\textbf{Student.} A flash volume has hot and cold data, and I have a fixed amount of spare space to divide between them. The hot data take most of the writes. Shouldn't they get spare space in proportion to their writes?

\textbf{Lecturer.} When the total spare space is small compared with the data, the division that minimises the physical writes approaches a square-root rule instead. Let us fix the premises first.

\begin{itemize}
\item There are $m$ streams. Stream $i$ has $U_i$ logical pages, all holding valid data, and receives a fixed share $f_i>0$ of the host's page writes, with $\sum_i f_i=1$.
\item Within a stream, each host write hits one of the $U_i$ pages with equal probability, independently of all earlier writes.
\item Stream $i$ owns $U_i+S_i$ physical pages, with $S_i>0$ and $\sum_i S_i=S$. Streams never share a block, and copied pages stay in their stream.
\item Cleaning is FIFO. The block written longest ago is cleaned next: its valid pages are copied to the head of the log, the block is erased, and host writes fill the remaining room.
\item Each stream is in a steady state and has many pages, and a block is a vanishing fraction of its log. Random counts are replaced by their means, and $S_i$ is treated as continuous.
\end{itemize}

The write amplification $A$ is the number of physical page writes per host page write, the host write itself included. We want the $S_i$ that minimise $A$ at fixed $S$.

\textbf{Student.} Then start with one stream. What does its cleaning cost?

\textbf{Lecturer.} Let $v_i$ be the valid fraction of a block when it is cleaned. Of the pages written to refill that space, a fraction $v_i$ are copies and a fraction
\begin{equation}
\varepsilon_i = 1-v_i
\label{eq:eps}
\end{equation}
are host writes. The stream's write amplification is therefore $A_i=1/\varepsilon_i$.

Now follow a page from the head of the log until its block is cleaned. In that time the log is written through once, which takes $U_i+S_i$ physical writes. Of these, $N_i=\varepsilon_i(U_i+S_i)$ come from the host. The page is still valid if all $N_i$ host writes missed its logical address. For many pages at a fixed ratio $N_i/U_i$, this has the probability
\begin{equation}
v_i=\left(1-\frac{1}{U_i}\right)^{N_i}\;\longrightarrow\; e^{-N_i/U_i}.
\label{eq:survive}
\end{equation}

\textbf{Student.} I object. Some pages at the head are copies that have already survived a lap. Aren't they less likely to be overwritten than fresh ones?

\textbf{Lecturer.} Not under our premises. Every page is valid at the moment it is written to the head, whether the host or the cleaner wrote it. The next $N_i$ host writes are uniform and independent of the past, so they miss a copied page with the same probability as a fresh one. Equation \eqref{eq:survive} covers both.

With the spare ratio $s_i=S_i/U_i$, equations \eqref{eq:eps} and \eqref{eq:survive} give
\begin{equation}
1-\varepsilon_i=e^{-(1+s_i)\varepsilon_i}.
\label{eq:fifo}
\end{equation}

\textbf{Student.} The log must hold exactly $U_i$ valid pages at any time. Does your equation know that?

\textbf{Lecturer.} It does. Let $y$ be the number of physical writes since a page was written, divided by $U_i$. At that age a fraction $e^{-\varepsilon_i y}$ is still valid, so the number of valid pages in the log is
\begin{equation}
U_i\int_0^{1+s_i}e^{-\varepsilon_i y}\,dy
=U_i\,\frac{1-e^{-(1+s_i)\varepsilon_i}}{\varepsilon_i}=U_i ,
\label{eq:count}
\end{equation}
where the last step uses \eqref{eq:fifo}.

\textbf{Student.} But $\varepsilon_i=0$ also solves \eqref{eq:fifo}. That would mean infinite write amplification.

\textbf{Lecturer.} Spare space rules it out. At any moment the log contains $S_i$ physical pages without valid data. A page that has become invalid stays so until its block is cleaned, so one lap of cleaning frees at least $S_i$ pages for the host. Hence $\varepsilon_i\ge S_i/(U_i+S_i)>0$.

For $0<\varepsilon_i<1$ we may take the logarithm of \eqref{eq:fifo}, divide by $-\varepsilon_i$ and expand:
\begin{equation}
s_i=-\frac{\ln(1-\varepsilon_i)}{\varepsilon_i}-1
=\sum_{k=1}^{\infty}\frac{\varepsilon_i^{\,k}}{k+1}.
\label{eq:series}
\end{equation}
All terms increase with $\varepsilon_i$. The sum rises continuously from zero to infinity as $\varepsilon_i$ goes from 0 to 1, so each $s_i>0$ has one solution, and it depends continuously on $s_i$.

\textbf{Student.} Now you will keep the first term, $s_i\approx\varepsilon_i/2$, and call it done. But when you minimise, some $S_i$ may become large compared with $U_i$, or very small. How do I know the approximation holds for every division you compare?

\textbf{Lecturer.} We replace the approximation by two bounds that hold for every $s_i>0$. Keeping the first term of \eqref{eq:series} alone gives a lower bound on $s_i$. Replacing each denominator $k+1$ by 2 gives an upper bound, because $k+1\ge 2$, and the geometric series can then be summed:
\begin{equation}
\frac{\varepsilon_i}{2}<s_i<\frac12\sum_{k=1}^{\infty}\varepsilon_i^{\,k}
=\frac{\varepsilon_i}{2(1-\varepsilon_i)} .
\label{eq:sbound}
\end{equation}
The left inequality says $1/(2s_i)<1/\varepsilon_i=A_i$. The right one says $1/(2s_i)>(1-\varepsilon_i)/\varepsilon_i=A_i-1$. Together,
\begin{equation}
\frac{U_i}{2S_i}<A_i<\frac{U_i}{2S_i}+1 .
\label{eq:abound}
\end{equation}

\textbf{Student.} So the simple form $U_i/(2S_i)$ is too low by less than one physical write per host write, whatever the spare ratio. How do the streams combine?

\textbf{Lecturer.} Out of $H$ host writes, $f_iH$ go to stream $i$ and cause $f_iHA_i$ physical writes. Summing over streams and dividing by $H$ gives $A=\sum_i f_iA_i$. We multiply \eqref{eq:abound} by $f_i$, sum, and use $\sum_i f_i=1$:
\begin{equation}
L<A<L+1,\qquad L=\sum_{i=1}^{m}\frac{f_iU_i}{2S_i}.
\label{eq:total}
\end{equation}

\textbf{Student.} Now a Lagrange multiplier?

\textbf{Lecturer.} We complete a square instead, which gives the global minimum directly. Define
\begin{equation}
x_i=\frac{S_i}{S},\qquad q_i=\sqrt{f_iU_i},\qquad Q=\sum_{i=1}^{m}q_i ,
\label{eq:defs}
\end{equation}
so that $\sum_i x_i=1$ and $2SL=\sum_i q_i^2/x_i$. Expanding the square below gives the three sums $\sum_i q_i^2/x_i$, $-2Q\sum_i q_i=-2Q^2$ and $Q^2\sum_i x_i=Q^2$. Therefore
\begin{equation}
\sum_{i=1}^{m}\frac{(q_i-Qx_i)^2}{x_i}
=\sum_{i=1}^{m}\frac{q_i^2}{x_i}-Q^2
=2SL-Q^2 .
\label{eq:square}
\end{equation}
The left side is never negative, and it vanishes if and only if $x_i=q_i/Q$ for every $i$. The minimum of $L$ and its position are
\begin{equation}
S_i=S\,\frac{\sqrt{f_iU_i}}{\sum_j\sqrt{f_jU_j}},\qquad
L_{\min}=\frac{\left(\sum_i\sqrt{f_iU_i}\right)^2}{2S}.
\label{eq:result}
\end{equation}

\textbf{Student.} You minimised $L$. I pay for $A$.

\textbf{Lecturer.} A fair complaint, and \eqref{eq:total} settles it. First, $A$ has a minimum. It is continuous in the $S_i$, and since $A>L$, it grows without bound when any $S_i$ tends to zero. Call the minimum $A_{\min}$, and let $A_{\rm sq}$ be the value of $A$ for the square-root division \eqref{eq:result}. Every division has $A>L\ge L_{\min}$, and the square-root division has $L=L_{\min}$, so
\begin{equation}
L_{\min}<A_{\min}\le A_{\rm sq}<L_{\min}+1 .
\label{eq:sandwich}
\end{equation}
Now let $S$ become small compared with $U=\sum_iU_i$, at fixed $f_i$ and $U_i/U$, with the limit of many pages taken first. Then $L_{\min}$ grows as $1/S$, and both $A_{\min}/L_{\min}$ and $A_{\rm sq}/L_{\min}$ tend to 1. In this sense, for small total spare,
\begin{equation}
A\simeq\frac{\left(\sum_i\sqrt{f_iU_i}\right)^2}{2S}.
\label{eq:leading}
\end{equation}

\textbf{Student.} The costs agree, then. Could the best division itself still sit somewhere else?

\textbf{Lecturer.} Let $x_i^*$ be the shares that minimise $A$, and $L^*$ the value of $L$ there. By \eqref{eq:total} and \eqref{eq:sandwich}, $L^*<A_{\min}<L_{\min}+1$. We put this into \eqref{eq:square}, where the right side is $2S(L^*-L_{\min})<2S$. Each term on the left is then smaller than $2S$, and $x_i^*\le 1$, so
\begin{equation}
\left|x_i^*-\frac{q_i}{Q}\right|<\frac{\sqrt{2S}}{Q}=\frac{1}{\sqrt{L_{\min}}}.
\label{eq:converge}
\end{equation}
The right side tends to zero with $S/U$. The best division converges to the square-root division.

\textbf{Student.} Back to my first idea, $S_i=f_iS$. What exactly is wrong with it?

\textbf{Lecturer.} Look at what one more spare page saves in stream $i$:
\begin{equation}
-\frac{\partial L}{\partial S_i}=\frac{f_iU_i}{2S_i^2}.
\label{eq:marginal}
\end{equation}
With $S_i=f_iS$ this is $U_i/(2f_iS^2)$. It is larger for a stream with many pages per unit of write share, so moving spare from the hot stream to the cold one lowers $L$. At the square-root division the saving is $Q^2/(2S^2)$ for every stream, and no small transfer helps to first order.

\textbf{Student.} Then I divide by size, $S_i=SU_i/U$.

\textbf{Lecturer.} Insert both proposals into $L$:
\begin{equation}
S_i=f_iS:\; L=\sum_i\frac{U_i}{2S}=\frac{U}{2S};\qquad
S_i=\frac{SU_i}{U}:\; L=\sum_i\frac{f_iU}{2S}=\frac{U}{2S}.
\label{eq:proposals}
\end{equation}
They have the same $L$. Relative to either, the square-root division multiplies $L$ by $Q^2/U$.

\textbf{Student.} Let me see it for a database volume.

\textbf{Lecturer.} Take a model volume of 1000000 logical pages with 20000 spare pages. A fraction 0.9 of the writes goes to a fraction 0.1 of the volume, the hot part. The rest of the writes goes to the cold part, and inside each part the writes are uniform. With h for hot and c for cold,
\begin{equation}
\sqrt{\frac{f_{\rm h}U_{\rm h}}{U}}=\sqrt{0.9\times 0.1}=0.300,\qquad
\sqrt{\frac{f_{\rm c}U_{\rm c}}{U}}=\sqrt{0.1\times 0.9}=0.300.
\label{eq:numbers}
\end{equation}

\textbf{Student.} They are equal! So each part gets half the spare space?

\textbf{Lecturer.} Yes: 10000 pages each. The write shares mirror the size shares, $f_{\rm h}=U_{\rm c}/U$ and $f_{\rm c}=U_{\rm h}/U$, so the two products under the roots coincide. The result \eqref{eq:result} gives $L_{\min}=$ 9.

\textbf{Student.} The hot part now has a spare ratio of 0.100, and the cold part has 0.0111. I would like to see the amplification without the leading form.

\textbf{Lecturer.} We solve \eqref{eq:fifo} numerically for each part and form $A=f_{\rm h}A_{\rm h}+f_{\rm c}A_{\rm c}$. The three divisions compare as follows.

\begin{center}
\begin{tabular}{lccccc}
\hline
Division & $S_{\rm h}/S$ & $A_{\rm h}$ & $A_{\rm c}$ & $L$ & $A$ \\
\hline
Square root & 0.50 & 5.68 & 45.7 & 9 & 9.68 \\
By size & 0.10 & 25.7 & 25.7 & 25 & 25.7 \\
By write share & 0.90 & 3.46 & 226 & 25 & 25.7 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So my division by write share makes hot writes cheaper than the square-root division does, but the cold part pays for it.

\textbf{Lecturer.} And the total is worse. For this model volume, the equal division brings the write amplification down to 9.68, against 25.7 for division by size and 25.7 for division by write share. The value lies between $L_{\min}$ and $L_{\min}+1$, as \eqref{eq:sandwich} requires.

The hot part's share of the spare space, $S_{\rm h}/S$, is varied in the plot, while the volume keeps its 1000000 logical and 20000 spare pages, with a fraction 0.9 of the writes going to a fraction 0.1 of the volume. The square-root division sits at the bottom of a broad valley, and the other two divisions lie at nearly the same height on its opposite walls. The leading form $L$ runs below $A$ by less than one physical write per host write throughout.

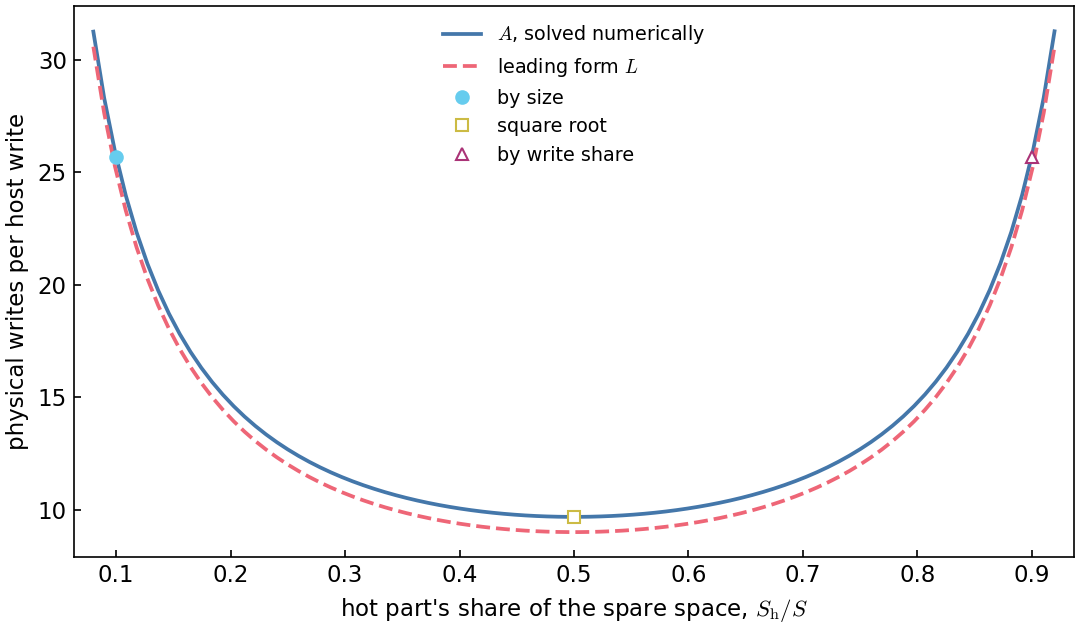

